# Appendix: Field enhancement beyond two in degenerate donor layers

**Conventions and premises.** Donors of concentration $C(x)$ are singly charged, with charge $+q$, where $q>0$ is the elementary charge, and are fully ionized. They form a dilute solution, so their mobility is $qD/k_BT$, where $D$ is their diffusion coefficient at zero field. $D$ may depend on the local concentration. The temperature $T$ is uniform, the layer is locally neutral, and electrons and holes share one Fermi level $E_F$ that is independent of $x$. The conduction band is parabolic, with twofold spin degeneracy and density-of-states mass $m$. The bands are rigid: their edges follow the electrostatic potential $\varphi$, and neither the masses nor the gap depends on $C$.

The reduced Fermi level is $\eta=(E_F-E_c)/k_BT$, with $E_c$ the conduction band edge. The normalized Fermi integrals are

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{\varepsilon^{j}\,d\varepsilon}{1+e^{\varepsilon-\eta}},\qquad j>-1 .$$

The electron concentration is then

$$n=N_cF_{1/2}(\eta),\qquad N_c=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}. \tag{A1}$$

The enhancement factor $h$ is defined by writing the donor flux as $J=-hD\,dC/dx$.

## Problem 1. From a flat Fermi level to the enhancement factor

Find the built-in field $\mathcal E$ and express $h$ through the function $\eta(C)$.

**Solution.** For rigid bands $E_c=\text{const}-q\varphi$. Since $E_F$ is uniform,

$$k_BT\frac{d\eta}{dx}=-\frac{dE_c}{dx}=q\frac{d\varphi}{dx}=-q\mathcal E,
\qquad
\mathcal E=-\frac{k_BT}{q}\frac{d\eta}{dx}. \tag{A2}$$

The donor flux is the sum of diffusion and drift:

$$J=-D\frac{dC}{dx}+\frac{qD}{k_BT}\,C\mathcal E
=-D\left(\frac{dC}{dx}+C\frac{d\eta}{dx}\right).$$

Local neutrality makes $\eta$ a function of $C$, so $d\eta/dx=(d\eta/dC)(dC/dx)$ and

$$h=1+C\,\frac{d\eta}{dC}=1+\frac{d\eta}{d\ln C}. \tag{A3}$$

The first term is diffusion and the second is drift. If $C$ falls toward positive $x$ and $\eta$ rises with $C$, then $\mathcal E>0$. The field drives the positive donors down their own concentration gradient.

## Problem 2. Where the limit of two comes from

Include holes, with valence-band effective density $N_v$ and gap $E_g=g\,k_BT$. Derive $h$ for arbitrary degeneracy, then take Boltzmann statistics for both carriers.

**Solution.** The hole concentration is $p=N_vF_{1/2}(-\eta-g)$, because the valence edge lies $E_g$ below $E_c$. Neutrality reads $C=n-p$. Integration by parts gives $dF_{1/2}/d\eta=F_{-1/2}$, as Problem 3 shows in detail. Therefore

$$\frac{dC}{d\eta}=N_cF_{-1/2}(\eta)+N_vF_{-1/2}(-\eta-g),$$

and (A3) becomes

$$h=1+\frac{N_cF_{1/2}(\eta)-N_vF_{1/2}(-\eta-g)}{N_cF_{-1/2}(\eta)+N_vF_{-1/2}(-\eta-g)}. \tag{A4}$$

In the Boltzmann limit both Fermi integrals of a carrier reduce to the same exponential. Then $h=1+(n-p)/(n+p)$ and $np=n_i^2$, where $n_i$ is the intrinsic concentration. Since $(n+p)^2=(n-p)^2+4np$,

$$h=1+\frac{C}{\sqrt{C^2+4n_i^2}}<2 .$$

This expression rises from 1 at $C\ll n_i$ toward 2 at $C\gg n_i$. The bound of two thus rests on the equality of $n$ and $dn/d\eta$, which is a property of Boltzmann statistics.

## Problem 3. The degenerate formula and its lower bound

Let $n_i/C\to0$ at fixed $\eta$, so that the hole terms vanish. Obtain $h$ and prove that it exceeds 2 at every finite $\eta$. Relate $h-1$ to the diffusivity-to-mobility ratio of the electrons.

**Solution.** Without the hole terms, (A4) is

$$\boxed{\,h=1+\frac{F_{1/2}(\eta)}{F_{-1/2}(\eta)},\qquad C=N_cF_{1/2}(\eta)\,} \tag{A5}$$

For the bound, write $f=1/(1+e^{\varepsilon-\eta})$. Then $\partial f/\partial\eta=f(1-f)=-\partial f/\partial\varepsilon$, and

$$\frac{dF_{1/2}}{d\eta}=\frac{1}{\Gamma(3/2)}\int_0^\infty\sqrt{\varepsilon}\,f(1-f)\,d\varepsilon
=\frac{1}{2\,\Gamma(3/2)}\int_0^\infty\frac{f\,d\varepsilon}{\sqrt{\varepsilon}}=F_{-1/2}(\eta).$$

The second step is integration by parts, and the last uses $\Gamma(3/2)=\Gamma(1/2)/2$. Because $0<f<1$, the factor $1-f$ lies below 1 throughout the first integral. Hence

$$F_{-1/2}(\eta)<\frac{1}{\Gamma(3/2)}\int_0^\infty\sqrt{\varepsilon}\,f\,d\varepsilon=F_{1/2}(\eta),
\qquad h>2 .$$

The factor $1-f$ is the Pauli blocking factor. It makes the electron concentration respond less to a shift of $\eta$ than in Boltzmann statistics, so a given concentration gradient requires a larger field.

For the electrons, let $D_n$ and $\mu_n$ be diffusivity and mobility. Zero electron current means $\mu_n n\mathcal E+D_n\,dn/dx=0$. With $n=C$, equations (A2) and (A3) give $\mathcal E=-(k_BT/q)(h-1)\,d\ln C/dx$. Comparison yields

$$\frac{D_n}{\mu_n}=\frac{k_BT}{q}\,(h-1).$$

The excess $h-1$ is therefore the factor by which the electron diffusivity-to-mobility ratio exceeds its Boltzmann value $k_BT/q$.

## Problem 4. The first departure from two

Let $u=C/N_c$. Find $h$ to first order in $u$ from (A5).

**Solution.** For $\eta<0$ put $z=e^{\eta}<1$ and expand the occupation as a geometric series:

$$f=\sum_{k\ge1}(-1)^{k+1}z^k e^{-k\varepsilon},\qquad
F_j(\eta)=\sum_{k\ge1}(-1)^{k+1}\frac{z^k}{k^{\,j+1}} .$$

The two leading terms of each integral give

$$\frac{F_{1/2}}{F_{-1/2}}=\frac{1-z/2^{3/2}+O(z^2)}{1-z/2^{1/2}+O(z^2)}
=1+\frac{z}{2\sqrt2}+O(z^2).$$

Since $u=F_{1/2}=z+O(z^2)$,

$$h=2+\frac{C}{2\sqrt2\,N_c}+O\!\left(\frac{C^2}{N_c^2}\right). \tag{A6}$$

The departure from two is linear in the donor concentration. By (A1) its coefficient scales as $(mT)^{-3/2}$, so a lighter band departs from two at a lower concentration.

## Problem 5. Strong degeneracy

Find $h$ for $\eta\to\infty$, first as a function of $\eta$ and then as a function of $C$. Show also that $h$ increases strictly with $C$.

**Solution.** Integrate by parts to move the derivative onto $f$, and set $s=\varepsilon-\eta$:

$$F_{1/2}=\frac{1}{\Gamma(5/2)}\int_{-\eta}^{\infty}(\eta+s)^{3/2}w(s)\,ds,\qquad
F_{-1/2}=\frac{1}{\Gamma(3/2)}\int_{-\eta}^{\infty}(\eta+s)^{1/2}w(s)\,ds,$$

with $w(s)=1/[4\cosh^2(s/2)]$. The weight $w$ is even, has unit area, and has second moment $\pi^2/3$. It decays as $e^{-|s|}$, so the region $|s|>\eta/2$ contributes terms that are exponentially small in $\eta$. In the remaining region the powers are expanded about $s=0$, where odd terms cancel:

$$F_{1/2}=\frac{4\eta^{3/2}}{3\sqrt\pi}\left[1+\frac{\pi^2}{8\eta^2}+O(\eta^{-4})\right],\qquad
F_{-1/2}=\frac{2\eta^{1/2}}{\sqrt\pi}\left[1-\frac{\pi^2}{24\eta^2}+O(\eta^{-4})\right].$$

The ratio is $(2\eta/3)\,[1+\pi^2/(6\eta^2)+O(\eta^{-4})]$, hence

$$h=1+\frac{2\eta}{3}+\frac{\pi^2}{9\eta}+O(\eta^{-3}). \tag{A7}$$

The difference between $h$ and $1+2\eta/3$ tends to zero.

To pass to concentration, define the reduced Fermi energy of the same electron gas at zero temperature:

$$\eta_0=\left(\frac{3\sqrt\pi}{4}\frac{C}{N_c}\right)^{2/3}=\frac{\hbar^2(3\pi^2C)^{2/3}}{2mk_BT}.$$

The expansion of $F_{1/2}$ gives $\eta_0=\eta+\pi^2/(12\eta)+O(\eta^{-3})$, so $\eta=\eta_0-\pi^2/(12\eta_0)+O(\eta_0^{-3})$. Insertion into (A7) yields

$$h=1+\frac{2\eta_0}{3}+\frac{\pi^2}{18\eta_0}+O(\eta_0^{-3}). \tag{A8}$$

At leading order $h-1$ grows as $C^{2/3}/(mT)$.

For the monotonicity, note that $F_{1/2}$ is a convolution of two functions: $\sqrt{\varepsilon}$ on the positive half-line, and $1/(1+e^{-y})$ with $y=\eta-\varepsilon$. Both have concave logarithms. By the Prékopa–Leindler theorem their convolution has one too. Thus $d\ln F_{1/2}/d\eta=F_{-1/2}/F_{1/2}$ never increases, and $h$ never decreases with $\eta$. As $h$ is real-analytic in $\eta$ and not constant, it cannot stay constant on an interval, so it increases strictly. The concentration $C=N_cF_{1/2}$ also increases strictly with $\eta$, which carries the statement over to $h(C)$.

The table compares (A5) with the two expansions, each truncated after its last explicit term.

| $\eta$ | $C/N_c$ | $h$ from (A5) | $h$ from (A6) | $h$ from (A7) |
|---|---|---|---|---|
| 1 | 1.58 | 2.53 | 2.56 | 2.76 |
| 2 | 2.82 | 2.93 | 3.00 | 2.88 |
| 4 | 6.51 | 3.98 | 4.30 | 3.94 |
| 8 | 17.4 | 6.48 | 8.14 | 6.47 |

At $\eta=1$ the expansion in concentration is the closer one, and at $\eta=8$ the expansion for strong degeneracy is.

The enhancement factor $h$ without holes is plotted against $\eta$ from (A5) and from the two truncated expansions, with $C/N_c=F_{1/2}(\eta)$ inserted in (A6). The full result rises steadily above the Boltzmann limit of 2. It leaves the curve of (A6) as $\eta$ grows and merges with that of (A7), which turns upward and fails at small $\eta$.

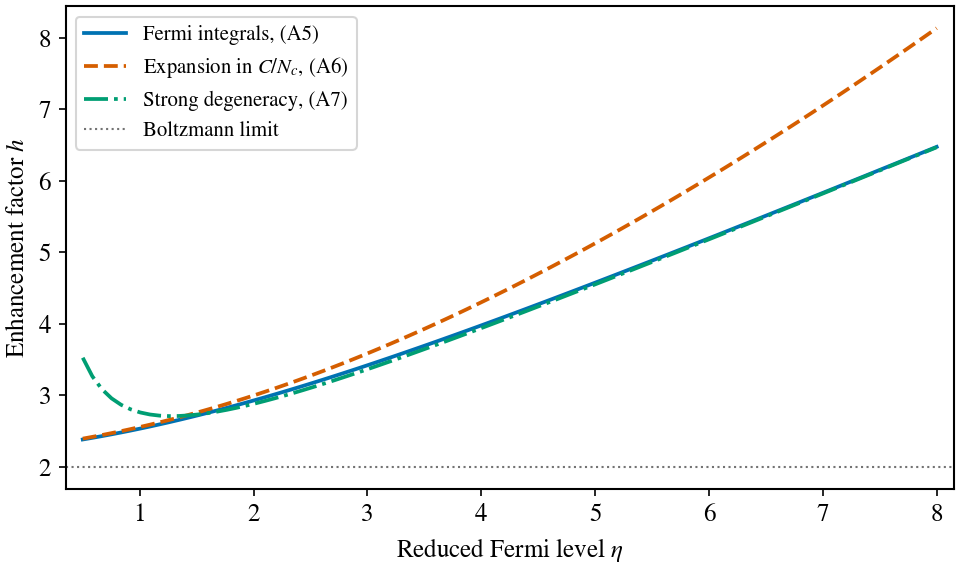

## Problem 6. Silicon donors in an indium gallium arsenide layer

A layer of indium gallium arsenide contains silicon donors at $C=$ 2 × 10¹⁹ cm$^{-3}$ and is held at 700 °C. Represent it by a model semiconductor that obeys the premises above, with an assumed electron density-of-states mass of 0.05 $m_e$, an assumed hole density-of-states mass of 0.5 $m_e$ and an assumed gap of 0.5 eV at this temperature. Here $m_e$ is the free-electron mass.

(a) Find $\eta$ and $h$. (b) Test the omission of holes. (c) Find the field where the local decay length $L=-C/(dC/dx)$ is 50 nm. (d) Find the concentration at which $h=3$.

**Solution.** All results below belong to this model.

**(a) Enhancement factor.** The temperature is $T=$ (700 + 273.15) K $=$ 973.15 K, and the thermal energy is $k_BT=$ 83.9 meV. Equation (A1) gives $N_c=$ 1.64 × 10¹⁸ cm$^{-3}$, so $C/N_c=$ 12.2. Solving $F_{1/2}(\eta)=C/N_c$ numerically yields

$\eta=$ 6.27, or $E_F-E_c=$ 0.526 eV.

The Fermi level lies inside the conduction band. The successive approximations to the enhancement factor are:

| Expression | $h$ |
|---|---|
| Boltzmann statistics, $n_i/C\to0$ | 2 |
| $1+2\eta/3$ | 5.18 |
| $1+2\eta/3+\pi^2/(9\eta)$ | 5.36 |
| $1+2\eta_0/3+\pi^2/(18\eta_0)$ | 5.36 |
| Fermi integrals, (A5) | 5.37 |

The donor flux is therefore 5.37 times the flux of diffusion alone at the same gradient. Drift carries the fraction $(h-1)/h$ of it, which is 81.4 percent. Compared with the Boltzmann value, the effective diffusion coefficient $hD$ is larger by a factor of 2.68 for the same $D$.

**(b) Holes.** The valence band of the model is also parabolic, so $N_v$ follows from (A1) with the hole mass, and equals 5.18 × 10¹⁹ cm$^{-3}$. Setting $n=p$ gives the intrinsic concentration $n_i=$ 4.45 × 10¹⁷ cm$^{-3}$, and $C/n_i=$ 44.9. With the donors present, the full neutrality condition $C=n-p$ gives $p=$ 2.52 × 10¹⁴ cm$^{-3}$. Evaluating (A4) at this solution changes $h$ by a relative amount of 4.8 × 10⁻⁵. This justifies (A5) for the model layer.

**(c) Field.** From (A2) and (A3),

$$\mathcal E=-\frac{k_BT}{q}(h-1)\frac{1}{C}\frac{dC}{dx}=\frac{k_BT}{q}\frac{h-1}{L}.$$

The result is $\mathcal E=$ 7.33 × 10⁴ V/cm, directed toward lower donor concentration. Boltzmann statistics with $n_i/C\to0$ would give 1.68 × 10⁴ V/cm for the same profile.

**(d) Concentration for a factor of three.** Setting $h=3$ in (A5) requires $F_{1/2}(\eta)=2F_{-1/2}(\eta)$. Strict monotonicity makes the root unique, and it lies at $\eta=$ 2.16. The corresponding concentration is $C=N_cF_{1/2}(\eta)=$ 5.01 × 10¹⁸ cm$^{-3}$. The given donor concentration lies above this value, in agreement with the larger factor found in part (a).